# Which wells can be treated with one mass?

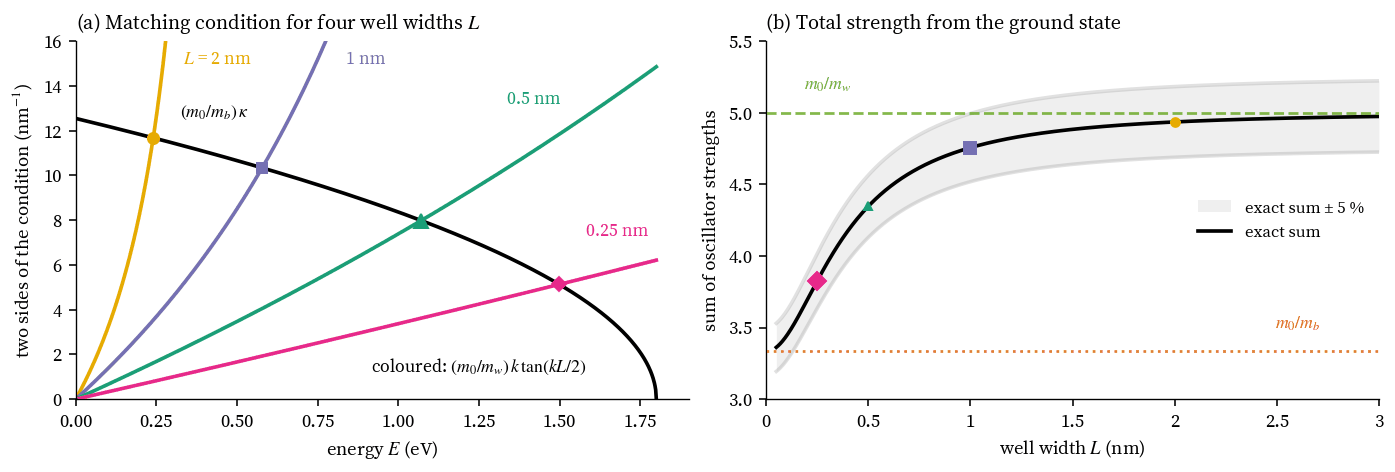

**Task.** Each marker is the ground state of an electron in a flat quantum well. The model uses constant effective masses typical of GaN wells ($m_w = 0.20\,m_0$) and AlN barriers ($m_b = 0.30\,m_0$), where $m_0$ is the free-electron mass, and omits the built-in electric field. Using only the crossings in panel (a), order the four states by the share of the electron found in the barriers, largest first. Then decide which wells allow the total absorption strength to be written simply as $m_0/m_w$, within 5 %.

**Line of reasoning.** The black curve in (a) is proportional to $\kappa$, the rate at which the wavefunction decays in the barrier. A low crossing therefore means a long tail. The lower crossings also belong to the narrower wells, which hold less of the electron inside. Reading the markers from the lowest upward gives the order.

The total strength is the average of $m_0/m$ over the electron's position, so panel (b) turns this order into numbers. With $P_b$ the share in the barriers and $S$ the exact sum,

$$P_b = \frac{5 - S}{5 - 3.33}.$$

Read $S$ at the diamond: about 70 % of that electron is outside its well.

The simple formula passes where the dashed line runs inside the grey band. This requires $S \ge 5/1.05 = 4.76$, or $P_b$ no larger than about 14 %. Follow the band's upper edge to the dashed line; one marker sits almost exactly at that width.

**Answer.** $m_0/m_w$ is good to 5 % from $L \approx 1$ nm to the end of the plot at 3 nm. That tolerance covers only the mass averaging: in a related 2 nm well with a built-in field, a rough estimate including valence-band coupling lowers the sum by 24 %. The other simple choice, $m_0/m_b$, passes only below roughly 0.1 nm, thinner than a single atomic layer.